\section{Thermal spread of the crossing energy in a Ti/ZnO/n-Si contact}

\subsection{The result and the assumption}

An interlayer of thickness $t$ between a metal and a semiconductor acts on the specific contact resistivity $\rho_c$ in two ways. It lowers the Schottky barrier height $\phi(t)$, in volts, and it adds a tunnelling barrier. Let $q>0$ be the elementary charge, $\Delta E_c>0$ the height of the interlayer's conduction-band edge above that of the semiconductor at their interface, and $m_i$ the electron mass in the interlayer. With
\begin{equation}
\rho_c(t)\propto e^{2\kappa t}\,e^{q\phi(t)/E_0},\qquad
\kappa=\frac{\sqrt{2m_i\Delta E_c}}{\hbar},
\label{eq:start}
\end{equation}
and the depinning law $\phi(t)=\phi_\infty+D\,e^{-t/\lambda}$ with $D,\lambda>0$, the condition $d\ln\rho_c/dt=0$ reads $q\,d\phi/dt=-2\kappa E_0$. Its solution is
\begin{equation}
t_0=\lambda\ln\frac{qD}{2\kappa\lambda E_0}.
\label{eq:t0}
\end{equation}
The second derivative of $\ln\rho_c$ is $qD\,e^{-t/\lambda}/(\lambda^2E_0)>0$, so this is a minimum. It lies at positive thickness if and only if $qD>2\kappa\lambda E_0$.

The factor $e^{2\kappa t}$ contains one decay constant, evaluated at the conduction-band edge of the semiconductor. It thus assumes that every electron crosses the interlayer at this energy and without motion parallel to the interface. In thermionic emission the electrons arrive with a spread of energies. The assumption is now dropped, and the other premises of the model are kept.

\subsection{Where the assumption enters}

Consider a model of Ti/ZnO/n-Si with these premises. Electrons in Si have an isotropic parabolic mass $m_s$ and obey Boltzmann statistics. Those that reach the interface above the Si band edge carry the current, without scattering on the way, so that $E_0=kT$. The ZnO band edge is flat across the interlayer, and $m_i$ is isotropic. Energy and parallel momentum are conserved. Transmission is the WKB exponential with unit prefactor, and it equals 1 where the electron's normal motion in ZnO is classically allowed.

Let $\varepsilon_n$ and $\varepsilon_p$ be the kinetic energies of normal and parallel motion in Si at the interface. An electron then has the energy $q\phi+\varepsilon_n+\varepsilon_p$ above the Ti Fermi level. Summation over both spins gives the current density
\begin{equation}
J=\frac{q m_s}{2\pi^2\hbar^3}\int_0^\infty\! d\varepsilon_n\int_0^\infty\! d\varepsilon_p\;
\mathcal T(\varepsilon_n,\varepsilon_p)\,\bigl(f_{\rm Si}-f_{\rm Ti}\bigr).
\label{eq:current}
\end{equation}
At zero bias the two occupations $f$ are equal. A small forward bias $V$ produces the difference $(qV/kT)\exp[-(q\phi+\varepsilon_n+\varepsilon_p)/kT]$ to first order. All other factors may therefore be taken at $V=0$, and
\begin{equation}
\frac1{\rho_c}=\left.\frac{dJ}{dV}\right|_{V=0}
=\frac{q^2m_s kT}{2\pi^2\hbar^3}\,e^{-q\phi/kT}\,\Theta(t),
\label{eq:rho}
\end{equation}
where $\Theta$ is the thermal average of the transmission,
\begin{equation}
\Theta=\int_0^\infty\! dx\int_0^\infty\! dy\;e^{-x-y}\,\mathcal T,
\qquad x=\frac{\varepsilon_n}{kT},\quad y=\frac{\varepsilon_p}{kT}.
\label{eq:theta}
\end{equation}
Equation~(\ref{eq:start}) follows if $\mathcal T$ is replaced by its value $e^{-2\kappa t}$ at $x=y=0$. This is the step at which the assumption enters.

\subsection{Decay constant at finite energy}

Conservation of parallel momentum turns the parallel kinetic energy $\varepsilon_p$ in Si into $(m_s/m_i)\varepsilon_p$ in ZnO. Define
\begin{equation}
b=\frac{m_s}{m_i}-1,\qquad s=\frac{kT}{\Delta E_c},\qquad \tau=2\kappa t,\qquad u=x-by,
\label{eq:defs}
\end{equation}
and take $b>0$. The effective barrier for normal motion in ZnO is
\begin{equation}
\Delta E_c+(1+b)\varepsilon_p-\varepsilon_n-\varepsilon_p
=\Delta E_c\,(1-su).
\label{eq:barrier}
\end{equation}
Normal motion lowers the barrier. Parallel motion raises it, because the lighter mass in ZnO demands more kinetic energy for the same parallel momentum. The decay constant is $\kappa\sqrt{1-su}$, and hence
\begin{equation}
\mathcal T=e^{-\tau\sqrt{1-su}}\quad(su<1),\qquad \mathcal T=1\quad(su\ge1).
\label{eq:trans}
\end{equation}

\subsection{First correction}

Hold $\tau$ fixed and let $s$ be small. The probability of $su\ge1$ under the weight $e^{-x-y}$ is $e^{-1/s}/(1+b)$, which vanishes faster than any power of $s$. These electrons do not contribute to the expansion in powers of $s$. For the others,
\begin{equation}
-\tau\sqrt{1-su}=-\tau+\frac{\tau s u}{2}+\frac{\tau s^2u^2}{8}+O(s^3).
\label{eq:expand}
\end{equation}
Both $x$ and $y$ have mean 1 and variance 1, and they are independent. Therefore
\begin{equation}
\langle u\rangle=1-b,\qquad \langle u^2\rangle=(1-b)^2+1+b^2=2(1-b+b^2).
\label{eq:moments}
\end{equation}
Averaging the exponential and taking the logarithm gives
\begin{equation}
\ln\Theta=-\tau+\frac{(1-b)\tau s}{2}
+s^2\left[\frac{(1-b+b^2)\tau}{4}+\frac{(1+b^2)\tau^2}{8}\right]+O(s^3).
\label{eq:lntheta}
\end{equation}
To first order the tunnelling factor is still an exponential in $t$, with a new decay constant:
\begin{equation}
\Theta\simeq e^{-2\kappa_1t},\qquad
\kappa_1=\kappa\left[1-\frac{(1-b)kT}{2\Delta E_c}\right].
\label{eq:kappa1}
\end{equation}
The mean barrier is lower by $(1-b)kT$, and the square root halves this relative change.

Replacing $\kappa$ by $\kappa_1$ in Eq.~(\ref{eq:t0}) and expanding the logarithm yields the corrected optimum
\begin{equation}
t_{\rm opt}=t_0+\delta t_1+O(s^2),\qquad
\delta t_1=\frac{\lambda(1-b)}{2}\,\frac{kT}{\Delta E_c}.
\label{eq:shift}
\end{equation}
The shift does not contain $D$. For $m_s<2m_i$ the optimum moves to a thicker interlayer, and for $m_s>2m_i$ to a thinner one. At $m_s=2m_i$ the effects of normal and parallel motion cancel in this order.

The resistivity at the optimum changes too. Since $\ln\rho_c$ is stationary at $t_0$, the displacement of the minimum contributes in second order. The first-order change is that of $-\ln\Theta$ at fixed $t=t_0$:
\begin{equation}
\delta\ln\rho_{c,\min}=-(1-b)\,\kappa t_0\,\frac{kT}{\Delta E_c}.
\label{eq:rhomin}
\end{equation}
The condition for an optimum at positive thickness becomes $qD>2\kappa_1\lambda kT$ in the same order.

\subsection{Size in the model contact}

Take $T=$ 300 K and the compiled low-temperature electron mass of ZnO, $m_i=$ 0.24 $m_e$ (Karazhanov 2005), as the mass in the model. The remaining parameters are assumed: $m_s=$ 0.3 $m_e$, $\Delta E_c=$ 0.3 eV, $D=$ 0.35 V and $\lambda=$ 0.3 nm. The results are those of this model contact. The value of $\phi_\infty$ is not needed, because it drops out of the derivative.

These inputs give $b=$ 0.250, $s=$ 0.0862 and $\kappa=$ 1.37 nm$^{-1}$. The band-edge formula places the minimum at $t_0=$ 0.839 nm, where $\tau_0=2\kappa t_0=$ 2.31. The least $D$ that permits a minimum at positive thickness is 21.3 mV by the band-edge formula and 20.6 mV with the first correction.

The first correction shifts the optimum by $\delta t_1=$ 0.00969 nm, which is 1.15 \% of $t_0$. For comparison, the compiled room-temperature lattice constant $c$ of ZnO is 0.521 nm (arXiv:1206.3780), so the shift is 1.86 \% of $c$. The first-order change of $\ln\rho_{c,\min}$ is −0.0746, and the resistivity at the optimum is multiplied by 0.928. The thickness shift is a smaller relative change than that of the resistivity.

\subsection{Comparison with the full thermal average}

The double integral for $\Theta$ can be reduced to one dimension and evaluated without expansion in $s$. At fixed $u>0$, integration of $e^{-x-y}$ over $y$ with $x=u+by$ gives the density $e^{-u}/(1+b)$. For $u=-v<0$, the condition $x\ge0$ requires $y\ge v/b$, and the density is $e^{-v/b}/(1+b)$. With the relative decay constant $w=\sqrt{1-su}$ as the variable,
\begin{equation}
\begin{aligned}
(1+b)\Theta={}&e^{-1/s}+\frac2s\int_0^1 w\,e^{-(1-w^2)/s-\tau w}\,dw\\
&+\frac2s\int_1^\infty w\,e^{-(w^2-1)/(bs)-\tau w}\,dw .
\end{aligned}
\label{eq:full}
\end{equation}
The first term is the contribution of electrons that pass above the effective barrier. The local slope of the tunnelling exponent is
\begin{equation}
S(t)=-\frac{d\ln\Theta}{d\tau},
\label{eq:slope}
\end{equation}
the mean of $w$ weighted by transmission, with $w=0$ for electrons above the barrier. The stationarity condition takes the form
\begin{equation}
t=\lambda\ln\frac{qD}{2\kappa\lambda kT\,S(t)}.
\label{eq:iter}
\end{equation}
Starting from $t_0$, two iterations give $t=$ 0.8518 nm. The second derivative of $\ln\rho_c$ is positive there, so the point is a minimum. Table~\ref{tab:spread} collects the results; its last column is the minimum resistivity divided by that of the band-edge formula.

\begin{table}[h]
\centering
\caption{Optimum of the model contact in three treatments of the crossing energy.}
\label{tab:spread}
\begin{tabular}{lcc}
\hline
Treatment & Optimum thickness (nm) & Relative minimum $\rho_c$\\
\hline
Band edge & 0.8394 & 1\\
First correction & 0.8491 & 0.928\\
Full thermal average & 0.8518 & 0.917\\
\hline
\end{tabular}
\end{table}

The total shift is 0.0124 nm, of which the first correction supplies 78.1 \%. The next term explains most of the remainder. Differentiating the expansion of $\ln\Theta$ gives
\begin{equation}
S=1-\frac{(1-b)s}{2}-\frac{s^2}{4}\left[1-b+b^2+(1+b^2)\tau\right]+O(s^3),
\label{eq:slopeexp}
\end{equation}
and $-\lambda\ln S$ at $\tau=\tau_0$ contains the second-order shift
\begin{equation}
\delta t_2=\lambda s^2\left[\frac{1-b+b^2}{4}+\frac{(1+b^2)\tau_0}{4}+\frac{(1-b)^2}{8}\right].
\label{eq:second}
\end{equation}
Evaluating $\tau$ at $t_0$ suffices here, because the displacement of the optimum alters this term in third order. In the model contact $\delta t_2=$ 0.00197 nm. It has the same sign as $\delta t_1$, and the two terms together reproduce 94.1 \% of the full shift.

The expansion of the thickness shift in powers of $s$ is compared with the full thermal average as $m_s$ varies, with $T=$ 300 K, $m_i=$ 0.24 $m_e$, $\Delta E_c=$ 0.3 eV, $D=$ 0.35 V and $\lambda=$ 0.3 nm held fixed. The first correction vanishes at $m_s=2m_i$, but the full shift is still positive there and changes sign only at a larger mass. Adding $\delta t_2$ brings the expansion closer to the full result on both sides of this sign change.

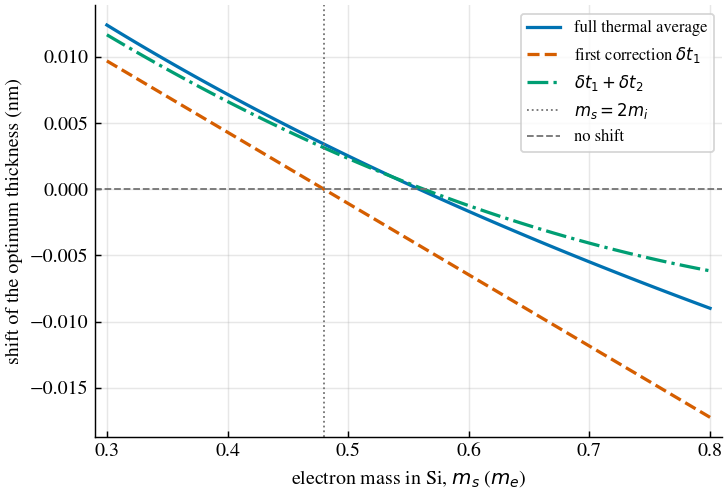

The second-order term grows with $\tau_0$, whereas the first does not. A thicker optimum gives more weight to the electrons with larger $u$, for which the effective barrier is lower. The expansion therefore requires small $s\tau_0$ as well as small $s$. In the model contact $s\tau_0=$ 0.199.